\textbf{Lecturer:} A metal sleeve wraps a semiconductor wire of radius $a$ and takes current out through the side wall. The potential in the wire dies away along the sleeve with a decay length $\Lambda=1/k$, where $k$ is the smallest positive solution of
\begin{equation}
ka\,J_1(ka)=h\,J_0(ka),\qquad h=\frac{\rho a}{\rho_c}.
\label{main}
\end{equation}
Here $\rho$ is the resistivity of the wire, $\rho_c$ is the contact resistivity, and $J_m$ is the Bessel function of the first kind of order $m$.

\textbf{Student:} Which premises does that need? I would have written down a resistor ladder and stopped there.

\textbf{Lecturer:} We will come to your ladder. These are the premises.
\begin{enumerate}
\item The current is steady, and the wire obeys a local Ohm's law with a uniform, isotropic resistivity: $\mathbf j=-\nabla\phi/\rho$.
\item The sleeve is an equipotential, and we take its potential as zero.
\item The interface is linear. The outward current density at the wall is $j_r=\phi/\rho_c$, with the same positive, finite $\rho_c$ everywhere.
\item The sleeve covers the wall for all $z\ge 0$, and $\phi\to0$ as $z\to\infty$.
\item On the entry plane $z=0$ the potential is square integrable, nowhere negative, and not zero throughout.
\end{enumerate}
Steady current means $\nabla\cdot\mathbf j=0$. With uniform $\rho$ this becomes Laplace's equation. At the wall, Ohm's law and the interface law give the same current density, so
\begin{equation}
\nabla^2\phi=0,\qquad
-\frac1\rho\frac{\partial\phi}{\partial r}\bigg|_{r=a}=\frac{\phi(a)}{\rho_c}.
\label{bvp}
\end{equation}

\textbf{Student:} Is the sign right? You have a minus on the left and none on the right.

\textbf{Lecturer:} Take $\phi>0$ at the wall. The wire is then above the metal, so current flows outward and $j_r>0$. Ohm's law then requires $\phi$ to fall towards the wall, which is a negative radial derivative. Both sides are positive.

Now use the scaled radius $s=r/a$ and try $\phi=f(s)\cos(m\theta)\,e^{-xz/a}$, where $x=ka$ and $m=0,1,2,\dots$; the sine partners obey the same radial equation. Substitution in \eqref{bvp} gives
\begin{equation}
-\frac1s\frac{d}{ds}\left(s\frac{df}{ds}\right)+\frac{m^2}{s^2}f=x^2f,
\qquad f'(1)=-h\,f(1).
\label{radial}
\end{equation}

\textbf{Student:} You have assumed a decaying exponential. Why can't $x^2$ be negative, so that the potential oscillates along the wire?

\textbf{Lecturer:} Multiply \eqref{radial} by $sf$ and integrate from 0 to 1. The derivative term, integrated by parts, leaves the boundary term $-f(1)f'(1)=h f(1)^2$. The contribution at $s=0$ vanishes because $f$ is regular there. Hence
\begin{equation}
x^2=\frac{\displaystyle\int_0^1\left(f'^2+\frac{m^2f^2}{s^2}\right)s\,ds+h\,f(1)^2}{\displaystyle\int_0^1f^2\,s\,ds}.
\label{rayleigh}
\end{equation}
The problem is self-adjoint, so $x^2$ is real and $f$ can be chosen real. No term in the numerator is negative. For the numerator to vanish, $f$ would have to be constant and also zero at the wall, which leaves no mode at all. So $x^2>0$. The two axial solutions are $e^{-xz/a}$ and $e^{+xz/a}$, and premise 4 removes the growing one.

\textbf{Student:} Fine, but your claim has $J_0$ in it, so you have picked $m=0$. Perhaps a lopsided mode with $m=1$ decays more slowly.

\textbf{Lecturer:} Equation \eqref{rayleigh} settles that as well. By the Rayleigh principle, the lowest $x^2$ for a given $m$ is the minimum of the quotient over admissible functions. Take the minimising $f$ for some $m\ge1$ and insert it in the quotient for $m=0$. The positive term with $m^2$ drops out, so the quotient gets smaller. The minimum for $m=0$ is no larger than this trial value. Therefore
\begin{equation}
x^2_{\min}(m=0)<x^2_{\min}(m\ge1).
\end{equation}
The slowest mode is axisymmetric.

For $m=0$, the solution of \eqref{radial} that stays finite on the axis is $f=J_0(xs)$. Since $J_0'=-J_1$, the wall condition reads $-xJ_1(x)=-hJ_0(x)$. That is \eqref{main}.

\textbf{Student:} A transcendental equation with Bessel functions has many roots. How do I know which one I have found?

\textbf{Lecturer:} Let $\xi$ be the first positive zero of $J_0$, and define
\begin{equation}
F(x)=\frac{xJ_1(x)}{J_0(x)},\qquad 0<x<\xi .
\end{equation}
The rule $(xJ_1)'=xJ_0$ shows that $xJ_1$ grows from zero on this interval, so $J_1>0$ there and at $\xi$. The quotient rule then gives
\begin{equation}
F'(x)=x\left(1+\frac{J_1(x)^2}{J_0(x)^2}\right)>0 .
\label{slope}
\end{equation}
So $F$ rises steadily from 0, and it grows without bound as $x\to\xi$. Each positive $h$ is met once. Call that root $x_1$. Every other positive root of \eqref{main} lies above $\xi$, so $x_1$ is the smallest. The search interval is $0<x<\xi$, with $\xi=$ 2.405.

\textbf{Student:} That gives me the slowest mode. It doesn't show that the actual potential contains it. The current may enter in a pattern that misses it.

\textbf{Lecturer:} Premise 5 prevents that. By the spectral theorem for this self-adjoint problem on a disc, the modes form a complete orthogonal set over the cross-section. The amplitude of the slowest one is
\begin{equation}
c_1=\frac{\displaystyle\int_0^{2\pi}\!\!\int_0^1\phi(s,\theta,0)\,J_0(x_1s)\,s\,ds\,d\theta}{\displaystyle 2\pi\int_0^1J_0(x_1s)^2\,s\,ds}.
\end{equation}
Because $x_1<\xi$, the factor $J_0(x_1s)$ is positive over the whole cross-section. The entry potential is nowhere negative and not zero throughout, so $c_1>0$.

\textbf{Student:} And the sum of all the other modes? There are infinitely many of them.

\textbf{Lecturer:} Let $x_*$ be the next eigenvalue after $x_1$, from any $m$. Every other mode carries a factor no larger than $e^{-x_*z/a}$. By Parseval's theorem, the root-mean-square of their sum over the cross-section is at most $e^{-x_*z/a}$ times its value at the entry. Since $x_*>x_1$, this remainder shrinks faster than the first term. At large $z$ the potential therefore follows $e^{-z/\Lambda}$ with
\begin{equation}
\Lambda=\frac{a}{x_1}.
\label{lambda}
\end{equation}
Within the premises, no approximation has entered.

\textbf{Student:} Now my ladder. Let $I$ be the axial current and $V$ the potential of a slice. The wire has resistance $\rho/(\pi a^2)$ per length, and the wall leaks over a perimeter $2\pi a$:
\begin{equation}
\frac{dV}{dz}=-\frac{\rho}{\pi a^2}I,\qquad
\frac{dI}{dz}=-\frac{2\pi a}{\rho_c}V .
\label{ladder}
\end{equation}
Eliminating $I$ gives $V''=V/L_0^2$ with
\begin{equation}
L_0=\sqrt{\frac{\rho_c a}{2\rho}}=\frac{a}{\sqrt{2h}} .
\label{L0}
\end{equation}
There is no Bessel function in it. What is wrong with that?

\textbf{Lecturer:} You used one symbol for two potentials. In your first equation, $V$ is the average over the cross-section. Integrating $j_z=-(1/\rho)\,\partial\phi/\partial z$ over the disc proves that equation for the average. In your second equation, the leakage is driven by the potential at the wall, $\phi(a)$. The ladder sets the two equal.

For the slowest mode we can work out their ratio. With $\int_0^1J_0(xs)\,s\,ds=J_1(x)/x$ and then \eqref{main},
\begin{equation}
\frac{V}{\phi(a)}=\frac{2J_1(x_1)}{x_1J_0(x_1)}=\frac{2h}{x_1^2}=\frac{\Lambda^2}{L_0^2}.
\label{ratio}
\end{equation}
The last step uses \eqref{lambda} and \eqref{L0}. The squared decay length stands to the ladder's squared length as the average potential stands to the wall potential.

\textbf{Student:} Then which is longer? Extra paths for the current could make it leave sooner.

\textbf{Lecturer:} In the mode, $J_0(x_1s)$ falls from the axis to the wall, so the average exceeds the wall value. By \eqref{ratio}, $\Lambda>L_0$. The wall sees less driving potential than the ladder gives it, so the current leaves more slowly.

We can say how much longer. Divide the recurrence $J_0+J_2=2J_1/x$ by $xJ_1$ and use \eqref{main} in the form $J_0/(xJ_1)=1/h$. At $x=x_1$,
\begin{equation}
\frac1{x_1^2}=\frac1{2h}+g(x_1),\qquad g(x)=\frac{J_2(x)}{2xJ_1(x)} .
\end{equation}
Multiply by $a^2$:
\begin{equation}
\Lambda^2=L_0^2+a^2g(x_1).
\label{split}
\end{equation}

\textbf{Student:} You have moved the Bessel functions into $g$. I still can't see its size without solving for $x_1$.

\textbf{Lecturer:} You can bound it, because $g$ is increasing. From $J_2'=J_1-2J_2/x$ and $(xJ_1)'=xJ_0=2J_1-xJ_2$,
\begin{equation}
g'(x)=\frac{x(J_1^2+J_2^2)-4J_1J_2}{2x^2J_1^2}.
\end{equation}
Consider $P(x)=\tfrac12x^2(J_1^2+J_2^2)-2xJ_1J_2$, which equals $x/2$ times that numerator. Differentiate $P$ with $J_1'=J_1/x-J_2$ and the same formula for $J_2'$. The terms in $J_1^2$ and in $J_1J_2$ cancel, and $P'=xJ_2^2$ remains. Since $P(0)=0$,
\begin{equation}
g'(x)=\frac{1}{x^3J_1(x)^2}\int_0^x t\,J_2(t)^2\,dt>0 .
\label{gprime}
\end{equation}

\textbf{Student:} So I need the two ends of the interval.

\textbf{Lecturer:} Near zero, $J_1= x/2+O(x^3)$ and $J_2= x^2/8+O(x^4)$, so $g\to1/8$. At $x=\xi$, $J_0=0$ and the recurrence gives $J_2=2J_1/\xi$, so $g(\xi)=1/\xi^2$. Since $0<x_1<\xi$, equation \eqref{split} gives, for every positive $h$,
\begin{equation}
L_0^2+\frac{a^2}{8}<\Lambda^2<L_0^2+\frac{a^2}{\xi^2}.
\label{bracket}
\end{equation}

\textbf{Student:} Where does the 8 come from physically? It looks like an accident of the power series.

\textbf{Lecturer:} It is the radial resistance of the wire. Suppose the axial current density is uniform across each slice. Then $\partial j_z/\partial z$ is uniform too, and continuity makes the radial current density proportional to $r$. Write it as $j_r=j_s r/a$, with $j_s$ the value at the wall. Integrating Ohm's law inward from the wall gives
\begin{equation}
\phi(r)-\phi(a)=\frac{\rho j_s}{2a}\left(a^2-r^2\right).
\end{equation}
The average of $a^2-r^2$ over the disc is $a^2/2$, so the average potential exceeds the wall potential by $\rho a j_s/4$. The interface adds $\rho_cj_s$. Your ladder thus needs a larger contact resistivity,
\begin{equation}
\rho_c\;\to\;\rho_c+\frac{\rho a}{4}.
\label{eff}
\end{equation}
Put this in \eqref{L0}, and the squared length becomes $L_0^2+a^2/8$. That is the lower bound in \eqref{bracket}.

\textbf{Student:} Then the small-$h$ limit should be my ladder plus that correction.

\textbf{Lecturer:} Yes. The power series gives $g=1/8+O(x^2)$. By \eqref{bracket}, $x_1^2<2h$, so $g(x_1)=1/8+O(h)$. Since $a^2=2hL_0^2$, equation \eqref{split} becomes $\Lambda^2=L_0^2\left[1+h/4+O(h^2)\right]$. The square root is
\begin{equation}
\Lambda=\sqrt{\frac{\rho_ca}{2\rho}}\left[1+\frac h8+O(h^2)\right],\qquad h\to0 .
\label{small}
\end{equation}

\textbf{Student:} And if I keep improving the interface? Equation \eqref{L0} sends the length to zero as $\rho_c\to0$.

\textbf{Lecturer:} The wire doesn't allow that. As $h$ grows, \eqref{slope} pushes $x_1$ up towards $\xi$. Write $x_1=\xi-\delta$. Because $J_0'=-J_1$, we have $J_0(x_1)=J_1(\xi)\,\delta+O(\delta^2)$. The derivative of $xJ_1$ is $xJ_0$, which vanishes at $\xi$, so $x_1J_1(x_1)=\xi J_1(\xi)+O(\delta^2)$. Equation \eqref{main} then gives $\delta=\xi/h+O(1/h^2)$, and
\begin{equation}
\Lambda=\frac a\xi\left[1+\frac1h+O\!\left(\frac1{h^2}\right)\right],\qquad h\to\infty .
\label{large}
\end{equation}
The limit is the radius divided by 2.405. In this limit the wall is held at the metal potential, and the remaining length is set by the radial path inside the wire. At fixed $a$, $x_1$ rises with $h$, so $\Lambda$ falls towards $a/\xi$ from above.

\textbf{Student:} Your sleeve is infinitely long. Mine ends somewhere.

\textbf{Lecturer:} For a sleeve of finite length, the wall condition and \eqref{radial} are unchanged, so the same values of $x$ appear. What returns is the growing solution $e^{+xz/a}$, with an amplitude fixed by the condition at the far end. The length $\Lambda$ in the exponents of the slowest pair is still \eqref{lambda}.

\textbf{Student:} Then give me numbers. Take an InAs wire with a radius of 40~nm and a near-ohmic interface.

\textbf{Lecturer:} The radius is given. For the rest I assume a wire resistivity of 20~$\Omega\,\mu$m and a contact resistivity of 0.4~$\Omega\,\mu$m$^2$, so the answer belongs to this model wire and not to InAs as a material. I read ``near-ohmic'' as premise 3. First,
\begin{equation}
h=\frac{\rho a}{\rho_c}=2.
\end{equation}
Solving \eqref{main} between 0 and $\xi$ gives $x_1=$ 1.599. As a check, $x_1J_1(x_1)$ is 0.9114 and $hJ_0(x_1)$ is 0.9114. The decay length is
\begin{equation}
\Lambda=\frac{a}{x_1}=25.0\ \mathrm{nm}.
\end{equation}

\textbf{Student:} My ladder gives $L_0=$ 20~nm.

\textbf{Lecturer:} So the decay length is 25.0 percent longer than the ladder value. Equation \eqref{ratio} gives the reason: the average potential of a slice is 1.56 times the potential at its wall.

\textbf{Student:} Could I have got close without the root?

\textbf{Lecturer:} The bounds \eqref{bracket} place $\Lambda$ between 24.5~nm and 26.0~nm. The first two terms of \eqref{small} give 25~nm.

\textbf{Student:} And if the interface resistance went to zero in this wire?

\textbf{Lecturer:} Then \eqref{large} leaves $a/\xi=$ 16.6~nm. With this radius and these premises, a better interface can shorten the decay length from 25.0~nm towards that value, but not below it.

Compare the decay length $\Lambda$ with your ladder's $L_0$ in the plot, where the contact resistivity varies while the radius stays at 40~nm and the wire resistivity at 20~$\Omega\,\mu$m. At large $\rho_c$ the two curves run together. As $\rho_c$ falls, $L_0$ keeps shrinking, while $\Lambda$ levels off at $a/\xi$.

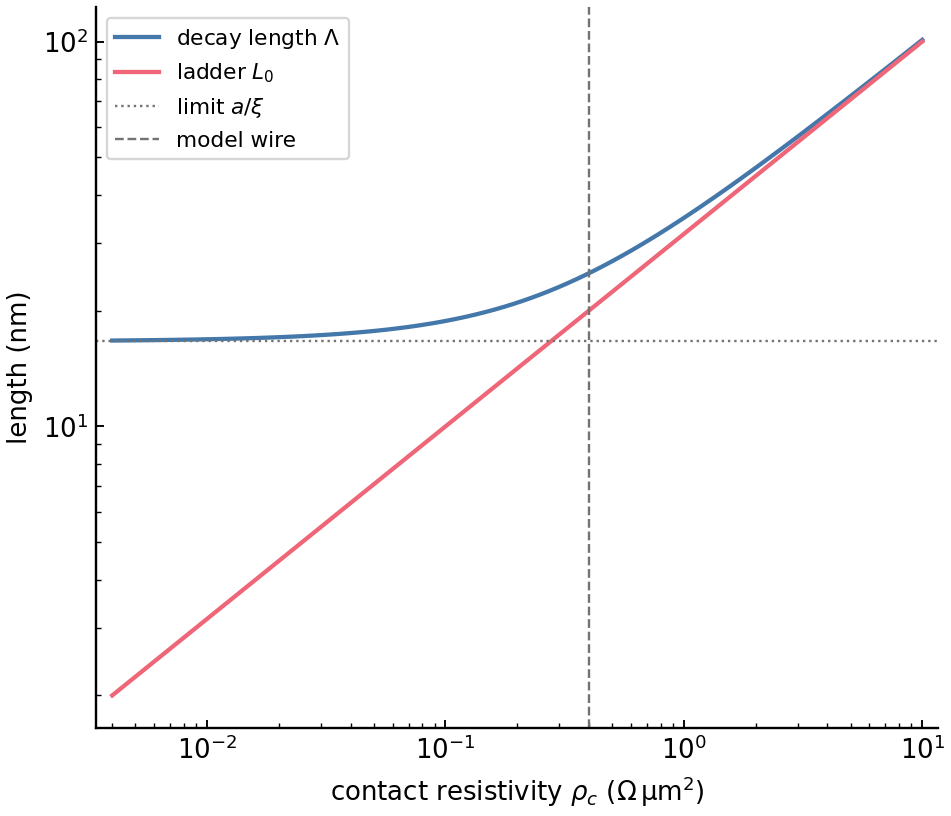

